# How much do transparent steps weaken the meandering drive?

A vicinal Si(001) surface grows by step flow under a constant flux. You are given how fast its steps begin to meander, and one reading of the adatom coverage beside them. The task is to infer how easily adatoms attach to a step from each side, and how easily they cross it without attaching.

## The model and its conventions

The staircase descends towards $+x$, with straight steps at $x=nL$. The terrace $0<x<L$ is the lower terrace of the step at $x=0$ and the upper terrace of the step at $x=L$.

- $\theta$ is the adatom coverage in monolayers, and $u=\theta-\theta_{\rm eq}$ is its excess over the coverage in equilibrium with a straight step.
- $f$ is the flux in monolayers per second, and $D$ is the adatom diffusion coefficient.
- $k_+$ and $k_-$ are the attachment coefficients from the lower and the upper terrace.
- $P$ is the coefficient for crossing a step directly. $P$, $k_+$ and $k_-$ are all velocities.

The premises are these. All steps are equivalent and $D$ is isotropic, so successive terraces are identical. There is no desorption, no island nucleation and no diffusion along step edges. The coverage is quasi-static, and the sweeping-up of adatoms by the moving steps is left out. The coefficients do not depend on step orientation.

## Step 1: the coverage difference across a terrace

On the terrace $Du''+f=0$. Write $u_0=u(0)$, $u_L=u(L)$ and $\Delta=u_L-u_0$. Because the terraces are identical, the coverage just across the step at $x=0$ is $u_L$, and just across the step at $x=L$ it is $u_0$. Hence

$$Du'(0)=k_+u_0-P\Delta,\qquad -Du'(L)=k_-u_L+P\Delta .$$

The parabolic solution has $Du'(0)=D\Delta/L+fL/2$ and $-Du'(L)=fL/2-D\Delta/L$. Therefore

$$k_+u_0=\frac{fL}{2}+\Big(\frac DL+P\Big)\Delta,\qquad k_-u_L=\frac{fL}{2}-\Big(\frac DL+P\Big)\Delta .$$

**Predict:** in what combination will $D$ and $P$ enter $\Delta$?

They enter as the sum $D/L+P$. Divide the equations by $k_+$ and $k_-$ and subtract the first from the second:

$$\boxed{\Delta=\frac{fL\,(k_+-k_-)}{2\left[(k_++k_-)(D/L+P)+k_+k_-\right]}}$$

For $k_+>k_-$ the difference is positive. With the other parameters fixed it falls as $P$ grows, and $P\Delta$ tends to $fL(k_+-k_-)/[2(k_++k_-)]$. So $\Delta$ vanishes as $1/P$.

## Step 2: from the difference to the meander

Displace all steps in phase, $x=nL+\zeta(y,t)$, with $\zeta\propto e^{\omega t}\cos qy$ and small slopes. Use the coordinate $\xi=x-\zeta$ and write $\theta=\theta_0(\xi)+\theta_1(\xi,y)$, where $\theta_0$ is the straight-step solution. To first order in $\zeta$,

$$\partial_\xi^2\theta_1+\partial_y^2\theta_1=\zeta''\,\theta_0'(\xi).$$

The velocity of a step is the sum of the diffusive fluxes into it from both sides, since the crossing currents cancel in that sum. Its perturbation is

$$\dot\zeta=-D\int_0^L\partial_\xi^2\theta_1\,d\xi=-D\Delta\,\zeta''+D\,\partial_y^2\int_0^L\theta_1\,d\xi .$$

**Predict:** which term survives at order $q^2$?

The source of $\theta_1$ is proportional to $\zeta''$, hence to $q^2$. A shift of the equilibrium coverage proportional to step curvature is also of order $q^2$. The boundary problem at $q=0$ has the determinant $(k_++k_-)(D+PL)+k_+k_-L>0$, so $\theta_1$ itself is of order $q^2$ and the last term is of order $q^4$. Thus

$$\omega=b\,q^2+O(q^4),\qquad b=D\Delta .$$

If $\Omega$ is the area per site, the coverage difference is $\Omega$ times the difference in adatom number density. The drive written with number densities therefore carries the additional factor $\Omega$.

## Step 3: the data

The readings were made for this exercise and rounded. The flux is $f=$ 0.1 monolayers per second, and the diffusion coefficient is assumed to be $D=$ 10⁶ nm²/s. Both are taken as free of error.

| $L$ (nm) | $b$ (nm²/s) |
|---|---|
| 20 | 9.13 |
| 40 | 26.4 |
| 80 | 70.1 |
| 160 | 163 |

Each $b$ is the coefficient of $q^2$ extrapolated to $q\to0$, with an independent relative standard error $\epsilon=$ 1 %.

One more reading belongs to the terrace width $L_*=$ 40 nm. The sum of the two edge excesses is $M=u_0+u_L=$ 1.34 × 10⁻⁴, with an independent relative standard error of 2 %.

## Step 4: what the drive can tell

**Predict:** four values of $b$ and three unknowns. Is that enough?

Put $K=k_++k_-$ and $s=(k_+-k_-)/K$. The boxed result becomes a straight line in $X=D/L$:

$$Y\equiv\frac{fLD}{b}=\frac{fL}{\Delta}=\alpha+\beta X,\qquad \beta=\frac2s,\qquad \alpha=\frac2s\left(P+\frac{k_+k_-}{K}\right).$$

A line has two coefficients, so the answer is no. Crossing and attachment are hidden together in $\alpha/\beta=P+k_+k_-/K$, however many terrace widths are added.

To fit the line, minimise the sum of squared relative misfits $\sum_i[(\alpha+\beta X_i)/Y_i-1]^2$. With $A_j=\sum_iX_i^j/Y_i^2$ and $B_j=\sum_iX_i^j/Y_i$,

$$\alpha=\frac{A_2B_0-A_1B_1}{A_0A_2-A_1^2},\qquad \beta=\frac{A_0B_1-A_1B_0}{A_0A_2-A_1^2}.$$

The data give $\alpha=$ 8.04 × 10⁴ nm/s and $\beta=$ 2.79, hence $s=$ 0.717. The largest relative misfit is 0.97 %, which is below two standard errors.

## Step 5: the reading that separates crossing from attachment

**Predict:** which sum removes $P$ from the boundary equations?

Adding the two equations of Step 1 gives $k_+u_0+k_-u_L=fL$. This is conservation of matter: a crossing adatom leaves one terrace and enters the next. Insert $k_\pm=K(1\pm s)/2$, $u_0=(M-\Delta)/2$ and $u_L=(M+\Delta)/2$:

$$K=\frac{2fL_*}{M-s\Delta_*},\qquad \Delta_*=\frac{fL_*}{Y_*},\qquad Y_*=\alpha+\beta X_*,\qquad X_*=\frac{D}{L_*}.$$

Since $k_+k_-/K=K(1-s^2)/4$ and $s=2/\beta$, the three parameters follow:

$$k_\pm=K\left(\frac12\pm\frac1\beta\right),\qquad P=\frac\alpha\beta-\frac K4\left(1-\frac4{\beta^2}\right).$$

Could the steps be opaque after all? With $P=0$ the same fitted line requires $K=4(\alpha/\beta)/(1-s^2)$, and the edge sum would then be $M=$ 5.28 × 10⁻⁵. The reading lies more than ten of its own standard errors above this value, so opaque steps with the fitted line do not account for it.

## Step 6: how the errors carry through

**Predict:** may the errors of $\alpha$ and $\beta$ be treated as independent?

Replace $b_i$ by $b_i(1+\epsilon_i)$, which multiplies $1/Y_i$ by $1+\epsilon_i$. Linearise the fit about values that lie on the fitted line, so that $Y_i=\alpha+\beta X_i$ in the sums $A_j$ from here on:

$$\begin{pmatrix}A_0&A_1\\A_1&A_2\end{pmatrix}\begin{pmatrix}\delta\alpha\\\delta\beta\end{pmatrix}=-\sum_i\frac{\epsilon_i}{Y_i}\begin{pmatrix}1\\X_i\end{pmatrix}.$$

The covariance matrix of the right-hand side is $\epsilon^2$ times the matrix on the left. Inverting gives

$$\begin{pmatrix}C_{\alpha\alpha}&C_{\alpha\beta}\\C_{\alpha\beta}&C_{\beta\beta}\end{pmatrix}=\frac{\epsilon^2}{A_0A_2-A_1^2}\begin{pmatrix}A_2&-A_1\\-A_1&A_0\end{pmatrix}.$$

The off-diagonal element is negative, so the errors are anticorrelated and must be carried together. For any inferred quantity $Q(\alpha,\beta,M)$, with subscripts on $Q$ denoting partial derivatives, first-order propagation reads

$$\sigma_Q^2=Q_\alpha^2C_{\alpha\alpha}+2Q_\alpha Q_\beta C_{\alpha\beta}+Q_\beta^2C_{\beta\beta}+Q_M^2\sigma_M^2 .$$

The derivatives of $K$ are

$$K_\alpha=-\frac{K^2}{\beta Y_*^2},\qquad K_\beta=-K^2\left(\frac1{\beta^2Y_*}+\frac{X_*}{\beta Y_*^2}\right),\qquad K_M=-\frac{K^2}{2fL_*}.$$

With $W=1-4/\beta^2$, those of $P$ are

$$P_\alpha=\frac1\beta-\frac W4K_\alpha,\qquad P_\beta=-\frac{\alpha}{\beta^2}-\frac{2K}{\beta^3}-\frac W4K_\beta,\qquad P_M=-\frac W4K_M .$$

For $k_\pm$, multiply each derivative of $K$ by $\tfrac12\pm\tfrac1\beta$, and add $\mp K/\beta^2$ to the derivative with respect to $\beta$.

| Parameter | Inferred value (nm/s) | Standard error (nm/s) |
|---|---|---|
| $k_+$ | 5.98 × 10⁴ | 1500 |
| $k_-$ | 9840 | 480 |
| $P$ | 2.04 × 10⁴ | 1100 |

These values belong to the model with its assumed $D$.

**Predict:** which data limit the accuracy of $P$, the drives or the edge sum?

The drives alone contribute 1100 nm/s to $\sigma_P$, and the edge sum alone contributes 200 nm/s. The two add in quadrature. The edge sum is needed to separate $P$ from attachment, but the drives dominate its error.

## Step 7: the suppression itself

Compare the drive with that of steps having the same $k_+$ and $k_-$ but $P=0$:

$$\eta=\frac{b(P)}{b(0)}=\frac{D/L+k_+k_-/K}{D/L+P+k_+k_-/K}.$$

At $L_*$ the denominator equals $Y_*/\beta$, so $\eta=1-\beta P/Y_*$. Its derivatives are

$$\eta_\alpha=-\frac{\beta P_\alpha}{Y_*}+\frac{\beta P}{Y_*^2},\qquad \eta_\beta=-\frac{\beta P_\beta}{Y_*}-\frac{\alpha P}{Y_*^2},\qquad \eta_M=-\frac{\beta P_M}{Y_*}.$$

The result is $\eta=$ 0.621 with a standard error of 0.016. On terraces 40 nm wide, direct crossing removes 37.9 % of the long-wave meandering drive that opaque steps with the same attachment coefficients would have.

The plot below shows $b$ against the terrace width for the inferred $P=$ 2.04 × 10⁴ nm/s and for $P=0$, with $f=$ 0.1 monolayers per second, $D=$ 10⁶ nm²/s and the inferred $k_+=$ 5.98 × 10⁴ nm/s and $k_-=$ 9840 nm/s held fixed. The readings follow the lower curve, and the gap to the opaque steps widens with $L$. At $L=$ 160 nm the transparent steps keep only 41.9 % of the opaque drive.

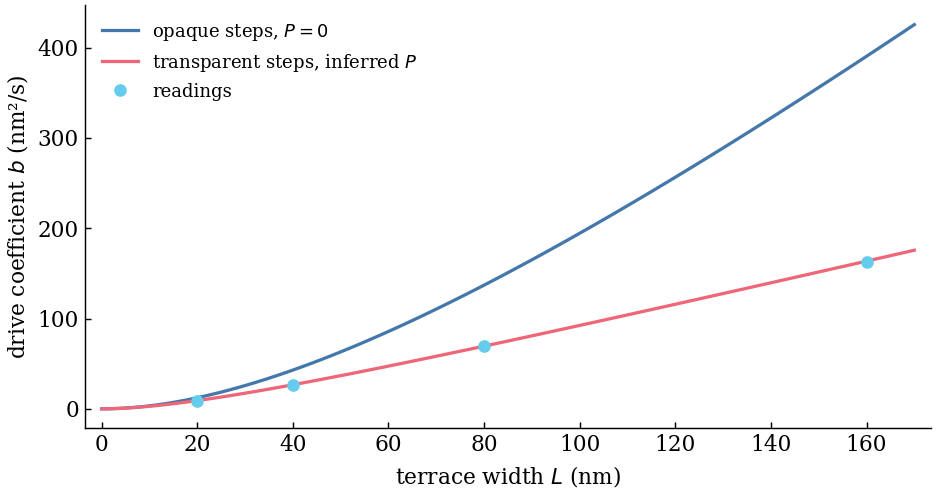

